\section{Surface enrichment and harmonic yield in SiGe etching}

A masked fin of $\mathrm{Si}_{1-y}\mathrm{Ge}_{y}$ with $y=0.3$ is cut in a $\mathrm{Cl}_2$ plasma by ions of energy $E=100$~eV, which strike the floor beside the fin at normal incidence. How do the composition of this floor and its etch rate respond when one quantity is changed: the Ge yield, the Si yield, the alloy composition, the ion energy or the ion flux?

\subsection*{Model and steady state}

The results hold for $0<y<1$ under three premises.
\begin{enumerate}
\item Atoms leave from a well-mixed surface layer that holds a fixed number $N_s$ of Si and Ge atoms per unit area. Its Ge fraction is $\theta$, with chlorine not counted.
\item Removal is ion-driven and proportional to surface fraction. An ion flux $\Gamma$ removes Ge at the rate $\Gamma Y_{\rm Ge}\theta$ and Si at the rate $\Gamma Y_{\rm Si}(1-\theta)$ per unit area. The chlorine coverage is saturated, and the component yields $Y_{\rm Ge}$ and $Y_{\rm Si}$, in atoms per ion, are positive and independent of $\theta$, $y$ and $\Gamma$.
\item Each atom removed is replaced from the bulk, by Ge with probability $y$. There is no other exchange with the bulk and no redeposition. The bulk atomic density $n$ is independent of $y$.
\end{enumerate}

The instantaneous total yield is
\begin{equation}
Y_{\rm inst}(\theta)=\theta Y_{\rm Ge}+(1-\theta)Y_{\rm Si}.
\label{eq:inst}
\end{equation}
The layer gains Ge at the rate $y\Gamma Y_{\rm inst}$ and loses it at the rate $\Gamma Y_{\rm Ge}\theta$, so that
\begin{equation}
N_s\frac{d\theta}{dt}=\Gamma\left[yY_{\rm inst}-\theta Y_{\rm Ge}\right]
=\Gamma\left[yY_{\rm Si}-D\theta\right],
\qquad D=yY_{\rm Si}+(1-y)Y_{\rm Ge}.
\label{eq:balance}
\end{equation}
At constant conditions the solution is
\begin{equation}
\theta(t)=x+[\theta(0)-x]\,e^{-t/\tau},\qquad
x=\frac{yY_{\rm Si}}{D},\qquad \tau=\frac{N_s}{\Gamma D}.
\label{eq:relax}
\end{equation}
Let $Y=Y_{\rm inst}(x)$ be the steady yield. At $\theta=x$ the brackets in Eq.~\eqref{eq:balance} vanish, which gives $xY_{\rm Ge}=yY$ and $(1-x)Y_{\rm Si}=(1-y)Y$. Steady etching is therefore congruent: the products leave with the bulk composition. Dividing the two relations gives the surface ratio of Ge to Si,
\begin{equation}
\rho=\frac{x}{1-x}=\frac{y}{1-y}\,\frac{Y_{\rm Si}}{Y_{\rm Ge}},
\label{eq:ratio}
\end{equation}
so the component with the smaller yield is enriched. Solving them for $x$ and $1-x$ and adding gives the harmonic yield, and with it the etch rate $v$:
\begin{equation}
Y=\left[\frac{y}{Y_{\rm Ge}}+\frac{1-y}{Y_{\rm Si}}\right]^{-1},
\qquad v=\frac{\Gamma Y}{n}.
\label{eq:harmonic}
\end{equation}
Here $1/Y$ is the number of ions spent per atom removed. Of these, $y/Y_{\rm Ge}$ are spent on Ge, a share $yY/Y_{\rm Ge}=x$.

\subsection*{Reference case}

We assume the model parameters $Y_{\rm Si}=1.0$ and $Y_{\rm Ge}=3.0$ at $100$~eV, $\Gamma=1.0 \times 10^{16}\ \mathrm{cm^{-2}\,s^{-1}}$, $N_s=1.0 \times 10^{15}\ \mathrm{cm^{-2}}$ and $n=5.0 \times 10^{22}\ \mathrm{cm^{-3}}$. For the energy dependence we assume $Y_i\propto\sqrt{E}-\sqrt{E_i}$ above the thresholds $E_{\rm Si}=25$~eV and $E_{\rm Ge}=16$~eV, also assumed. All numbers below belong to this model.

The steady surface is Si-rich, with $x=0.125$. The yield is $Y=1.25$, the rate is $v=150$~nm/min, and $\tau=41.7$~ms. A fresh surface, with $\theta=y$, starts at the larger yield $Y_{\rm inst}(y)=1.60$. Integrating $\Gamma(Y_{\rm inst}-Y)/n$ over its relaxation gives the extra depth
\begin{equation}
\Delta z=\frac{N_s}{n}\,\frac{y(1-y)(Y_{\rm Ge}-Y_{\rm Si})^2}{D^2}=0.029\ \mathrm{nm}.
\end{equation}
This is less than a thousandth of a fin height of $50$~nm, so the steady rate sets the etch time, $20$~s.

\subsection*{Prediction by reasoning}

Logarithmic differentiation of Eqs.~\eqref{eq:ratio} and \eqref{eq:harmonic} gives
\begin{align}
d\ln\rho&=d\ln Y_{\rm Si}-d\ln Y_{\rm Ge}+\frac{dy}{y(1-y)},
\label{eq:drho}\\
d\ln Y&=(1-x)\,d\ln Y_{\rm Si}+x\,d\ln Y_{\rm Ge}+\frac{y-x}{y(1-y)}\,dy.
\label{eq:dY}
\end{align}
Each component yield thus enters with its surface fraction as weight. To estimate a finite change we integrate these relations with their coefficients frozen at the reference values. A prime marks the new steady state.

\paragraph{(a) The Ge yield is doubled.}
Ge is removed more readily, so the surface loses Ge and $\rho$ halves. The yield rises, but the saving applies to the small share $x$ of the ions that was spent on Ge. The estimate is $Y'/Y\approx2^{x}=1.09$.

\paragraph{(b) The Si yield is doubled.}
Now $\rho$ doubles. The saving applies to the large share $1-x$ of the ions, so the gain is much greater: $Y'/Y\approx2^{1-x}=1.83$.

\paragraph{(c) The bulk Ge fraction is raised to $0.4$.}
More Ge enters the layer, so $\rho$ rises, by an estimated factor of $1.61$. Atoms that cost $1/Y_{\rm Si}$ ions each are replaced by atoms that cost fewer, so $Y$ rises too. The coefficient of $dy$ in Eq.~\eqref{eq:dY} is $0.833$, which gives $Y'/Y\approx1.09$.

\paragraph{(d) The ion energy is raised to $120$~eV.}
Both component yields grow, with logarithmic slopes
\begin{equation}
s_i=\frac{d\ln Y_i}{d\ln E}=\frac{1}{2\left(1-\sqrt{E_i/E}\right)}.
\end{equation}
The component with the higher threshold responds more strongly: $s_{\rm Si}=1$ against $s_{\rm Ge}=0.833$. The surface ratio follows the difference of the slopes and rises slightly, $\rho'/\rho\approx(E'/E)^{s_{\rm Si}-s_{\rm Ge}}=1.031$. The yield follows their weighted mean $s=(1-x)s_{\rm Si}+xs_{\rm Ge}=0.979$, so that $Y'/Y\approx(E'/E)^{s}=1.20$.

\paragraph{(e) The ion flux is doubled.}
The flux multiplies the whole right side of Eq.~\eqref{eq:balance}, so it changes the time scale and leaves the steady composition and yield unchanged. The rate doubles and $\tau$ halves.

\subsection*{Prediction by calculation}

Inserting the changed values in Eqs.~\eqref{eq:relax}--\eqref{eq:harmonic} gives the following results, set beside the estimates.

\begin{center}
\begin{tabular}{lccccccc}
\hline
 & \multicolumn{2}{c}{$\rho'/\rho$} & \multicolumn{2}{c}{$Y'/Y$} & $x'$ & $v'$ & $\tau'$\\
Change & est. & calc. & est. & calc. & & (nm/min) & (ms)\\
\hline
None & 1 & 1 & 1 & 1 & $0.125$ & $150$ & $41.7$\\
(a) Ge yield & $1/2$ & $1/2$ & $1.091$ & $1.067$ & $0.067$ & $160$ & $22.2$\\
(b) Si yield & 2 & 2 & $1.834$ & $1.778$ & $0.222$ & $267$ & $37.0$\\
(c) Ge fraction & $1.610$ & $1.556$ & $1.087$ & $1.091$ & $0.182$ & $164$ & $45.5$\\
(d) Ion energy & $1.031$ & $1.027$ & $1.195$ & $1.187$ & $0.128$ & $178$ & $35.8$\\
(e) Ion flux & 1 & 1 & 1 & 1 & $0.125$ & $300$ & $20.8$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The largest error in an estimated yield is $3.2\,\%$, in case (b). The yield estimates for (a) and (b) are too high because raising a component's yield depletes that component at the surface and so lowers its own weight in Eq.~\eqref{eq:dY}. For either component,
\begin{equation}
\frac{\partial^2\ln Y}{\partial(\ln Y_i)^2}=-x(1-x)<0,
\end{equation}
so $\ln Y$ lies below its tangent.

When one component yield is multiplied by a factor $k$, the number of ions spent on that component per atom of alloy is divided by $k$. Hence
\begin{equation}
\left.\frac{Y'}{Y}\right|_{\rm Ge}=\frac{1}{1-x+x/k},\qquad
\left.\frac{Y'}{Y}\right|_{\rm Si}=\frac{1}{x+(1-x)/k}.
\label{eq:finite}
\end{equation}
For $k=2$ the gains are $6.7\,\%$ and $78\,\%$. As $k\to\infty$ the first ratio tends to $1/(1-x)$. No increase of the Ge yield can therefore raise the steady rate at this fin by more than $14.3\,\%$, since the Si atoms still have to be removed.

The steady yield ratio $Y'/Y$ of Eq.~\eqref{eq:finite} is plotted against $k$ on logarithmic axes, with $y=0.3$ and the other component yield held at its reference value. The estimates $k^{1-x}$ for Si and $k^{x}$ for Ge are the tangents at $k=1$, with slopes $0.875$ and $0.125$, and they lie above the full results on both sides of that point. The Si curve rises steeply over the whole range, while the Ge curve levels off toward $1/(1-x)=1.14$.

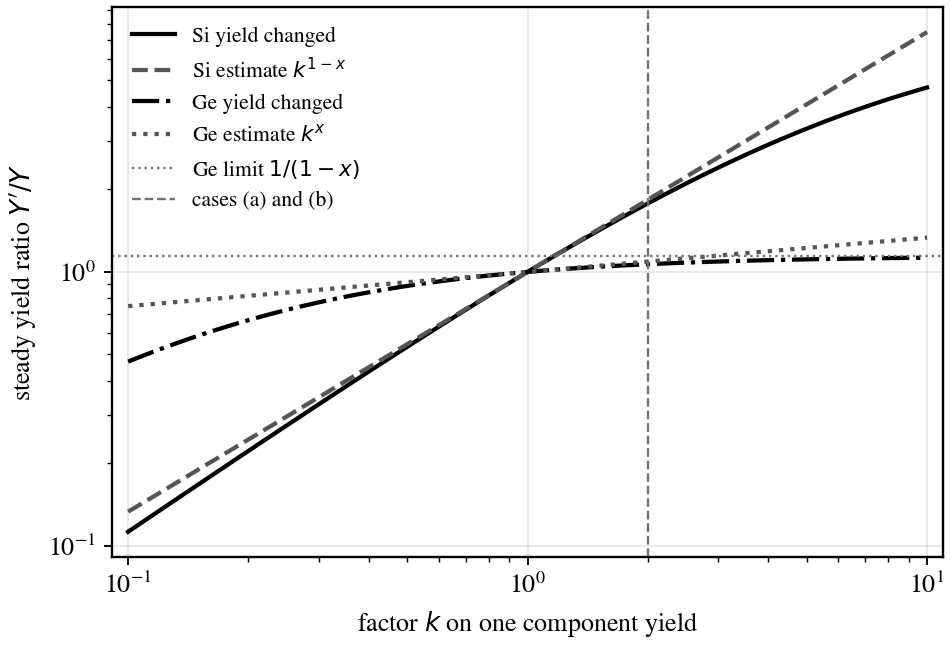

\subsection*{Immediate and steady response}

If a component yield is switched abruptly, $\theta$ is continuous and still equals the old $x$ just after the switch. Equation~\eqref{eq:inst} with the congruence relations then gives
\begin{equation}
\left.\frac{Y_{\rm inst}(0^+)}{Y}\right|_{\rm Ge}=1+(k-1)y,\qquad
\left.\frac{Y_{\rm inst}(0^+)}{Y}\right|_{\rm Si}=1+(k-1)(1-y).
\end{equation}
The immediate response is weighted by the bulk fractions, whereas the steady response of Eq.~\eqref{eq:finite} is weighted by the surface fractions. In case (a) the rate jumps by a factor of $1.30$ and falls back to $1.07$ times its original value, with time constant $22.2$~ms, as the surface loses Ge. In case (b) it jumps by a factor of $1.70$ and climbs further to $1.78$ times its original value, with time constant $37.0$~ms, because the surface gains Ge, which still has the larger yield.